\section*{Free dendrites by marginal stability}

\paragraph{Conventions and premises.}
A solid needle of tip radius $R$ grows along $+z$ at speed $V$ into a binary melt. Far away the melt has temperature $T_\infty$ and solute fraction $C_0$. The liquidus is $T_M+mC$ with $m<0$. The partition coefficient is $k=C_S/C_L$ with $0<k<1$. Both $m$ and $k$ are constant. Solid and liquid share the thermal diffusivity $\alpha$ and the heat capacity $c$ per volume. With latent heat $L$ per volume, $\theta=L/c$. Solute diffuses in the liquid alone, with diffusivity $D$. There is no flow. The interface is in local equilibrium,
\begin{equation}
T_i=T_M+mC_i-\Gamma\kappa ,
\end{equation}
where $\Gamma$ is isotropic and $\kappa$, the sum of the principal curvatures, is positive for a solid bulge. Define
\begin{equation}
P_t=\frac{VR}{2\alpha},\quad P_c=\frac{VR}{2D},\quad
\mathrm{Iv}(P)=Pe^{P}\int_P^\infty\frac{e^{-t}}{t}\,dt,\quad
\Delta T=T_M+mC_0-T_\infty .
\end{equation}
Two hypotheses define the model:
\begin{itemize}
\item[(H1)] The transport fields are those of a paraboloid with uniform $T_i$ and $C_i$; capillarity enters at the tip, where $\kappa=2/R$.
\item[(H2)] $R$ equals the wavelength of the stationary ripple on a planar front that has the tip's speed, interface composition and liquid gradients.
\end{itemize}

\subsection*{Problem 1. Heat flow around the needle}
Find $T_i-T_\infty$ and the liquid temperature gradient at the tip.

\textbf{Solution.} In the frame of the tip, $\nabla^2T+(V/\alpha)\partial_zT=0$. Put the origin at the focus, let $\rho=\sqrt{r^2+z^2}$ and $u=(z+\rho)/R$. The surface $u=1$ is $z=R/2-r^2/(2R)$, a paraboloid of tip radius $R$. Since
\begin{equation}
|\nabla u|^2=\frac{2u}{\rho R},\qquad \nabla^2u=\frac{2}{\rho R},\qquad \partial_zu=\frac{u}{\rho},
\end{equation}
a field $T(u)$ obeys
\begin{equation}
uT''+(1+P_tu)T'=0\quad\Rightarrow\quad T'\propto e^{-P_tu}/u .
\end{equation}
The solid is isothermal, so the heat balance is $\theta Vn_z=-\alpha\,\partial_nT$. With $\mathbf n=\nabla u/|\nabla u|$ it becomes $T'(1)=-\theta P_t$ at every surface point. Integration from $u=1$ to $\infty$ gives
\begin{equation}
T_i-T_\infty=\theta\,\mathrm{Iv}(P_t).
\end{equation}
At the tip $\rho=R/2$ and $\partial_zu=2/R$, hence
\begin{equation}
G_L=-\frac{2P_t\theta}{R}=-\frac{V\theta}{\alpha}.
\end{equation}

\subsection*{Problem 2. Solute and total undercooling}
Find $C_i$, the tip gradient $G_c$ and $\Delta T$.

\textbf{Solution.} The solute field obeys the same equation with $\alpha\to D$. Its balance is $(1-k)C_iVn_z=-D\,\partial_nC$, so $\theta$ is replaced by $(1-k)C_i$:
\begin{equation}
C_i-C_0=(1-k)C_i\,\mathrm{Iv}(P_c)\quad\Rightarrow\quad
C_i=\frac{C_0}{h},\qquad h=1-(1-k)\mathrm{Iv}(P_c),
\end{equation}
\begin{equation}
G_c=-\frac{V(1-k)C_i}{D}=-\frac{2P_c(1-k)C_0}{Rh}.
\end{equation}
Insert $T_i=T_M+mC_i-2\Gamma/R$ into the definition of $\Delta T$:
\begin{equation}
\Delta T=\theta\,\mathrm{Iv}(P_t)+mC_0\left[1-\frac1h\right]+\frac{2\Gamma}{R}.
\end{equation}
The middle term is positive for $C_0>0$, because $m<0$ and $0<h<1$. This is one equation for the two unknowns $V$ and $R$.

\subsection*{Problem 3. The stationary ripple}
A planar front moves at $V$ with an isothermal solid behind it and liquid gradients $G_L$, $G_c$. Find the wavenumber $\omega$ at which a ripple $z=\delta\cos\omega x$ neither grows nor decays, to first order in $\delta$.

\textbf{Solution.} \emph{Heat.} Perturbations vary as $Ae^{-qz}\cos\omega x$ in the liquid and $Be^{pz}\cos\omega x$ in the solid, with
\begin{equation}
q=s+\frac{V}{2\alpha},\qquad p=s-\frac{V}{2\alpha},\qquad s=\sqrt{\left(\frac{V}{2\alpha}\right)^2+\omega^2}.
\end{equation}
The planar liquid profile has second derivative $-(V/\alpha)G_L$. Continuity of temperature and the heat balance give
\begin{equation}
B=G_L\delta+A,\qquad pB+qA+\frac{V}{\alpha}G_L\delta=0 .
\end{equation}
Eliminate $A$ and use $q-V/\alpha=p$ and $p+q=2s$. The interface temperature changes by
\begin{equation}
B=\tfrac12G_L\,\xi_t\,\delta,\qquad \xi_t=1-\frac{1}{\sqrt{1+(2\alpha\omega/V)^2}} .
\end{equation}
\emph{Solute.} Let $q_c$ be $q$ with $\alpha\to D$, and $\hat C$ the change of interface composition. The liquid amplitude is $\hat C-G_c\delta$, and the balance reads
\begin{equation}
(1-k)V\hat C=VG_c\delta+Dq_c(\hat C-G_c\delta),
\end{equation}
\begin{equation}
\hat C=G_c\,\xi_c\,\delta,\qquad \xi_c=\frac{S-1}{S-1+2k},\qquad S=\sqrt{1+(2D\omega/V)^2}.
\end{equation}
\emph{Equilibrium.} The ripple has $\kappa=\omega^2\delta\cos\omega x$, so $B=m\hat C-\Gamma\omega^2\delta$, that is
\begin{equation}
\Gamma\omega^2=mG_c\,\xi_c-\tfrac12G_L\,\xi_t .
\end{equation}
Both terms on the right are positive for $C_0>0$.

\subsection*{Problem 4. Selection of the tip radius}
Apply (H2), and find the limits of small and large P\'eclet number.

\textbf{Solution.} Set $\omega=2\pi/R$ and $\sigma^*=1/(4\pi^2)$. Then $\Gamma\omega^2=\Gamma/(\sigma^*R^2)$. With the gradients of Problems 1 and 2,
\begin{equation}
R=\frac{\Gamma/\sigma^*}{\theta P_t\,\xi_t+\dfrac{2P_c\,mC_0(k-1)}{1-(1-k)\mathrm{Iv}(P_c)}\,\xi_c}.
\end{equation}
Since $2\alpha\omega/V=2\pi/P_t$ and $2D\omega/V=2\pi/P_c$,
\begin{equation}
\xi_t=1-\frac{1}{\sqrt{1+1/(\sigma^*P_t^2)}},\qquad
\xi_c=1+\frac{2k}{1-2k-\sqrt{1+1/(\sigma^*P_c^2)}} .
\end{equation}
This is the Lipton--Kurz--Trivedi (LKT) form. For $P_t,P_c\to0$ both factors tend to 1, and the Lipton--Glicksman--Kurz (LGK) radius follows:
\begin{equation}
R=\frac{\Gamma/\sigma^*}{P_tL/c+2P_c\,mC_0(k-1)/[1-(1-k)\mathrm{Iv}(P_c)]}.
\end{equation}
For large arguments
\begin{equation}
\xi_t\to\frac{2\pi^2}{P_t^2},\qquad \xi_c\to\frac{\pi^2}{kP_c^2},
\end{equation}
so the solutal term in the denominator of the LKT radius then falls as $1/P_c$.

\subsection*{Problem 5. Speed against composition at fixed undercooling}
When does a dilute alloy grow faster than the pure melt at the same $\Delta T$?

\textbf{Solution.} Write the LKT radius as $R=\Gamma/(\sigma^*N)$, with $N=N_0+C_0N_1$ and
\begin{equation}
N_0=\theta P_t\xi_t,\qquad N_1=\frac{2P_cm(k-1)\xi_c}{h},\qquad M_1=-\frac{m(1-k)\mathrm{Iv}(P_c)}{h}.
\end{equation}
Here $P_c=(\alpha/D)P_t$. Since $2\Gamma/R=2\sigma^*N$, the undercooling equation is linear in $C_0$:
\begin{equation}
C_0(P_t)=\frac{\Delta T-\theta\,\mathrm{Iv}(P_t)-2\sigma^*N_0}{M_1+2\sigma^*N_1},\qquad
V(P_t)=\frac{2\alpha\sigma^*}{\Gamma}P_tN .
\end{equation}
Let $P_0$ be the smallest $P_t$ with $C_0=0$, the pure melt. For $0<P_t<P_0$ the numerator is positive, so $C_0>0$. There $2\sigma^*N\le\Delta T$, hence $V\le\alpha P_t\Delta T/\Gamma$, which vanishes as $P_t\to0$. The continuous $V(P_t)$ therefore has a largest value on $0<P_t\le P_0$. It lies at $C_0>0$ if $dV/dP_t<0$ at $P_0$. With primes for $d/dP_t$, this condition is
\begin{equation}
N_0+P_0\left[N_0'-N_1\frac{\theta\,\mathrm{Iv}'+2\sigma^*N_0'}{M_1+2\sigma^*N_1}\right]<0\qquad(P_t=P_0).
\end{equation}
The maximum at nonzero composition is thus guaranteed under this condition. The competition is between a sharper tip, through $N_1$, and undercooling spent on solute, through $M_1$.

\subsection*{Problem 6. A model Cu--Ni melt}
Take a Ni-rich model melt with Cu as solute. Its parameters are assumed: $\theta=$ 450 K, $\alpha=$ 10⁻⁵ m$^2$/s, $D=$ 3 × 10⁻⁹ m$^2$/s, $\Gamma=$ 3 × 10⁻⁷ K\,m, $m=$ −400 K per unit atomic fraction, $k=$ 0.8. Find the fastest composition at $\Delta T=$ 10 K, and the effect of the first added solute at $\Delta T=$ 60 K.

\textbf{Solution.} At 10 K the pure melt has $P_0=$ 0.00454 and $V=$ 1.57 cm/s. The condition of Problem 5 holds, so the maximum lies at $C_0>0$. Maximizing $V(P_t)$ gives

\begin{center}
\begin{tabular}{ll}
composition $C_0$ & 5.44 at.\% \\
speed $V$ & 4.45 cm/s \\
tip radius $R$ & 809 nm \\
$P_t$ & 0.00180 \\
$P_c$ & 6.01 \\
$\xi_c$ & 0.218
\end{tabular}
\end{center}

The speed is 2.85 times that of the pure melt. For chosen compositions, the undercooling equation is solved for $P_t$, once with the LKT factors and once with $\xi_t=\xi_c=1$ (LGK):

\begin{center}
\begin{tabular}{cccc}
$C_0$ (at.\%) & $V$, LKT (cm/s) & $R$, LKT (nm) & $V$, LGK (cm/s) \\ \hline
1 & 2.30 & 3460 & 13.8 \\
3 & 3.65 & 1600 & 14.8 \\
10 & 2.49 & 514 & 3.13
\end{tabular}
\end{center}

In each row the LKT factors lower the speed.

Composition $C_0$ is varied in the plot of the tip speed $V$, with the undercooling held at $\Delta T=$ 10 K and the other parameters of the model melt unchanged. The LKT speed rises from its pure-melt value to a maximum at 5.44 at.% and then falls. The LGK curve climbs much higher and peaks at a smaller composition, and the two draw closer again towards the solute-rich end.

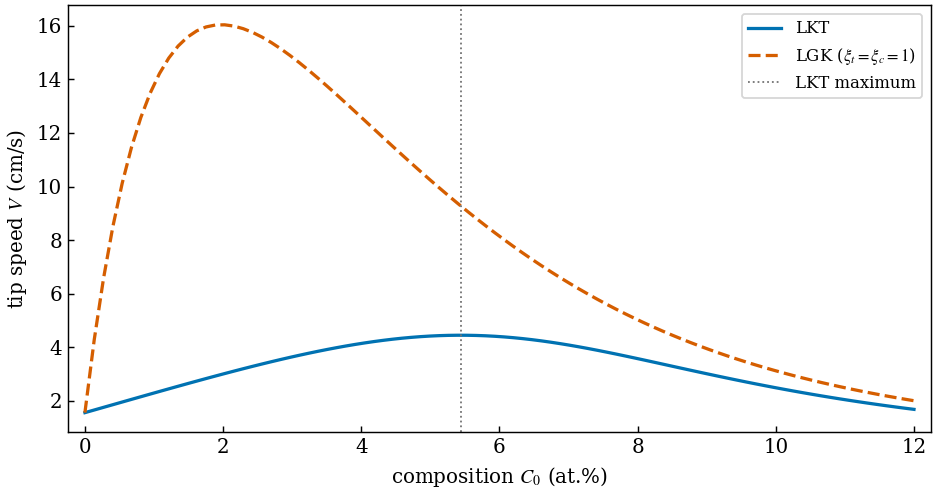

At 60 K the pure melt has $P_0=$ 0.0506, which corresponds to $P_c=$ 169 and $\xi_c=$ 4.33 × 10⁻⁴ for the first trace of solute. Now $dV/dP_t>0$ and $dC_0/dP_t<0$ at $P_0$, so the first added solute slows the dendrite. Between the two undercoolings the initial slope $dV/dC_0$ vanishes at $\Delta T=$ 20.2 K. These values belong to the model melt with the assumed parameters.